# Oxide lost into a nickel film on SiO₂ at 1100 K

## Problem

A pure Ni film of thickness $h$ = 100 nm lies on a thick layer of SiO₂ and is sealed by an inert cap. I hold the stack at $T$ = 1100 K until the film is uniform and in equilibrium with the oxide. I treat it as a model system with the assumed parameters below, so every numerical result belongs to the model.

| Quantity at $T$ | Symbol | Assumed value |
|---|---|---|
| Gibbs energy of formation of SiO₂ | $G_{\rm ox}$ | −700 kJ/mol |
| Gibbs energy of formation of Ni₃Si | $G_{\rm sil}$ | −150 kJ/mol |
| Gibbs energy of formation of NiO | $G_{\rm NiO}$ | −140 kJ/mol |
| Standard Gibbs energy of solution of Si in Ni | $g_{\rm Si}$ | −120 kJ/mol |
| Standard Gibbs energy of solution of O in Ni | $g_{\rm O}$ | −70 kJ/mol |
| Molar volume of SiO₂ | $V_{\rm ox}$ | 27 cm³/mol |
| Molar volume of Ni | $V_M$ | 6.6 cm³/mol |

Values for compounds are per mole of formula units, and values for solutes are per mole of atoms. The zeros of Gibbs energy are pure solid Ni, pure solid Si and ideal O₂ gas at $p^\circ$ = 100 kPa, all at $T$. Mole fractions $x_i$ count every atom in the film, oxygen included. I take the solutes to obey Henry's law and the solvent Raoult's law:

$$\mu_{\rm Si}=g_{\rm Si}+RT\ln x_{\rm Si},\qquad \mu_{\rm O}=g_{\rm O}+RT\ln x_{\rm O},\qquad \mu_{\rm Ni}=RT\ln x_{\rm Ni}.$$

The oxide stays stoichiometric and takes up no nickel. The model contains no stress or interface energies, and its competing compounds are Ni₃Si and NiO.

I want to find:

1. the equilibrium composition of the sealed film;
2. the thickness of oxide that it removes;
3. whether Ni₃Si or NiO can form;
4. the loss when the cap is replaced by a membrane that passes oxygen, but neither Si nor Ni, to a reservoir at an O₂ pressure $p$ = 1.0 × 10⁻¹⁹ Pa.

## Solution

### 1. Composition of the sealed film

I work with a general oxide AO$_n$ under a metal M and set $n=2$ when I put in numbers. The reaction is

$$\mathrm{AO}_n\ \rightarrow\ [\mathrm A]+n\,[\mathrm O],\qquad G_d=g_A+n\,g_{\rm O}-G_{\rm ox},$$

where brackets mark atoms dissolved in the metal and $G_d$ is the standard Gibbs energy of dissolution.

Let $\xi$ be the moles of oxide dissolved per mole of metal. The film starts pure and nothing leaves it, so it gains A and O in the ratio $1:n$. The dissolution is therefore congruent, with

$$x_M=\frac{1}{1+(n+1)\xi},\qquad x_A=\xi\,x_M,\qquad x_{\rm O}=n\,\xi\,x_M .$$

Per mole of metal, the Gibbs energy of the stack has changed by $\mu_M+\xi\mu_A+n\xi\mu_{\rm O}-\xi G_{\rm ox}$, which is

$$\Delta G(\xi)=\xi\,G_d+RT\left(\ln x_M+\xi\ln x_A+n\xi\ln x_{\rm O}\right).$$

When I differentiate, the terms that come from the logarithms add up to a multiple of $d(x_M+x_A+x_{\rm O})/d\xi$, which is zero. That leaves

$$\frac{d\Delta G}{d\xi}=G_d+RT\ln\left(x_A\,x_{\rm O}^{\,n}\right),\qquad \frac{d^2\Delta G}{d\xi^2}=\frac{(n+1)RT}{\xi\,[1+(n+1)\xi]}>0 .$$

The slope tends to $-\infty$ as $\xi\to0$. Some oxide thus dissolves in the pure metal for any finite $G_d$, however positive. Since the curvature is positive, the zero of the slope is the minimum, and it defines the solubility product:

$$x_A\,x_{\rm O}^{\,n}=K,\qquad K=\exp\left(-\frac{G_d}{RT}\right).\tag{1}$$

Substituting $x_{\rm O}=n\,x_A$ gives $n^n x_A^{\,n+1}=K$, so

$$x_A=\left(\frac{K}{n^n}\right)^{1/(n+1)}.\tag{2}$$

For SiO₂ under Ni, with $R$ = 8.314 J/(mol K), I get:

- $RT$ = 9.146 kJ/mol;
- $G_d$ = (−120 kJ/mol) + 2(−70 kJ/mol) − (−700 kJ/mol) = 440 kJ/mol;
- $G_d/RT$ = 48.11, so $K$ = 1.28 × 10⁻²¹;
- $x_{\rm Si}=(K/4)^{1/3}$ = **6.84 × 10⁻⁸**;
- $x_{\rm O}=2x_{\rm Si}$ = **1.37 × 10⁻⁷**.

### 2. Thickness of oxide removed

On an area $S$ the film holds $Sh/V_M$ moles of metal, where $h$ is its thickness before the anneal. It dissolves $\xi Sh/V_M$ moles of oxide, each of volume $V_{\rm ox}$. I divide this volume by $S$ and invert $x_A(\xi)$ to obtain the thickness lost:

$$\delta=h\,\frac{V_{\rm ox}}{V_M}\,\xi=h\,\frac{V_{\rm ox}}{V_M}\,\frac{x_A}{1-(n+1)x_A}.$$

For a dilute film, $(n+1)x_A\ll1$, this becomes

$$\delta\simeq h\,x_A\,\frac{V_{\rm ox}}{V_M}=h\,\frac{V_{\rm ox}}{V_M}\left(\frac{K}{n^n}\right)^{1/(n+1)}.\tag{3}$$

The dilute form falls short of the full expression by the fraction $(n+1)x_A$, here 2.1 × 10⁻⁷. The molar volumes cancel in units, and their ratio is 4.09. Then

$\delta$ = 100 nm × 6.84 × 10⁻⁸ × 4.09 = **2.80 × 10⁻⁵ nm**.

The number of Si atoms that have entered the film per unit area is $N_Ahx_{\rm Si}/V_M$ = 6.24 × 10¹⁰ cm⁻², with $N_A$ the Avogadro constant.

To interpret $\delta$, I define one molecular layer of oxide by $\ell=(V_{\rm ox}/N_A)^{1/3}$ = 0.355 nm. The loss is the fraction 7.87 × 10⁻⁵ of such a layer, so $\delta$ is an average over the area. Because $\delta$ is proportional to $h$, removing a whole layer would take a saturated metal thickness of 1.27 mm.

Equations (1) and (3) also show how the result depends on my assumed energies:

$$\frac{\partial\ln\delta}{\partial G_d}=-\frac{1}{(n+1)RT}.$$

Raising $G_d$ by 10 kJ/mol divides $K$ by 2.98 and divides the loss by the cube root of that factor, 1.44.

### 3. Check against the silicide and nickel oxide

Equation (2) presumes that no compound draws Si or O out of solution. Forming one mole of Ni₃Si from the film changes the Gibbs energy by

$$G_{\rm sil}-3\mu_{\rm Ni}-\mu_{\rm Si}=RT\ln\frac{x_{\rm Si}^*}{x_{\rm Si}}-3RT\ln x_{\rm Ni},\qquad x_{\rm Si}^*=\exp\left(\frac{G_{\rm sil}-g_{\rm Si}}{RT}\right).$$

The term in $\ln x_{\rm Ni}$ is positive because $x_{\rm Ni}<1$. Hence $x_{\rm Si}<x_{\rm Si}^*$ is sufficient to exclude the silicide, and I use $x_{\rm Si}^*$ as the silicide limit. The same step for NiO gives

$$G_{\rm NiO}-\mu_{\rm Ni}-\mu_{\rm O}=RT\ln\frac{x_{\rm O}^*}{x_{\rm O}}-RT\ln x_{\rm Ni},\qquad x_{\rm O}^*=\exp\left(\frac{G_{\rm NiO}-g_{\rm O}}{RT}\right).$$

| Compound | Solute fraction in the film | Limit $x^*$ | Gibbs energy to form it from the film |
|---|---|---|---|
| Ni₃Si | 6.84 × 10⁻⁸ | 0.0376 | 121 kJ/mol |
| NiO | 1.37 × 10⁻⁷ | 4.74 × 10⁻⁴ | 74.6 kJ/mol |

Both energies are positive, so **neither compound forms**. The loss found in part 2 takes place with the film remaining a single solid solution.

### 4. Film open to an oxygen reservoir

Equilibrium with the gas requires $\mu_{\rm O}=\tfrac12RT\ln(p/p^\circ)$. The sealed film therefore corresponds to an O₂ pressure

$p_c=p^\circ x_{\rm O}^2\exp(2g_{\rm O}/RT)$ = 4.21 × 10⁻¹⁶ Pa.

The reservoir lies below $p_c$, so oxygen leaves through the membrane and the condition $x_{\rm O}=2x_{\rm Si}$ no longer holds. Equation (1) still applies, because it expresses $\mu_{\rm Si}+2\mu_{\rm O}=G_{\rm ox}$ at the interface. With primes for the open film,

$$x_{\rm O}'=\sqrt{\frac{p}{p^\circ}}\,\exp\left(-\frac{g_{\rm O}}{RT}\right),\qquad x_{\rm Si}'=\frac{K}{(x_{\rm O}')^2}=x_{\rm Si}\,\frac{p_c}{p}.$$

These give $x_{\rm O}'$ = 2.11 × 10⁻⁹ and $x_{\rm Si}'$ = 2.87 × 10⁻⁴. Both are below their limits in part 3, so again neither compound forms.

All the dissolved silicon stays in the film, so now $\xi=x_{\rm Si}'/(1-x_{\rm Si}'-x_{\rm O}')$. Replacing the denominator by 1 lowers the result by the fraction 2.9 × 10⁻⁴, and I obtain

$\delta'\simeq h\,x_{\rm Si}'V_{\rm ox}/V_M$ = 100 nm × 2.87 × 10⁻⁴ × 4.09 = **0.118 nm**.

This exceeds the sealed loss by the factor $p_c/p$ = 4210. Of the oxygen released by the oxide, the film retains the fraction $x_{\rm O}'/(2x_{\rm Si}')$ = 3.7 × 10⁻⁶.

The condition $x_{\rm Si}'<x_{\rm Si}^*$ that excludes the silicide is equivalent to $p>p^*$, where

$$p^*=p_c\,\frac{x_{\rm Si}}{x_{\rm Si}^*}=p^\circ\exp\left(\frac{G_{\rm ox}-G_{\rm sil}}{RT}\right).$$

In the model $p^*$ = 7.64 × 10⁻²² Pa. For an initially pure film that reaches equilibrium, stays dilute and forms no compound, the loss is thus $h\,x_AV_{\rm ox}/V_M$ in both cases. Equation (2) fixes $x_A$ when the film is sealed, and the reservoir pressure fixes it when the film is open.

The loss $\delta'$ of the open film falls as $1/p$ and crosses the sealed loss $\delta$ at $p_c$ = 4.21 × 10⁻¹⁶ Pa, so a reservoir below $p_c$ increases the loss and one above $p_c$ reduces it. I plot both losses in their dilute forms for $h$ = 100 nm and $T$ = 1100 K, starting just above the pressure $p^*$ = 7.64 × 10⁻²² Pa at which the film reaches the silicide limit.

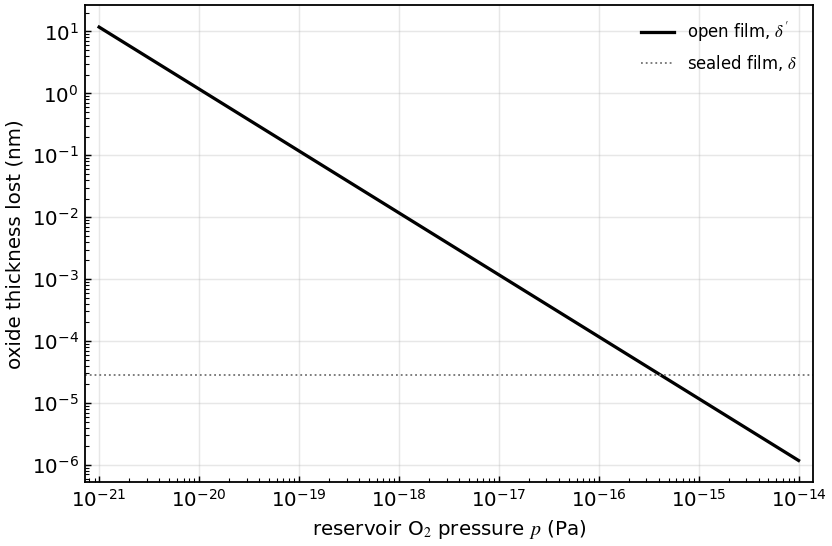

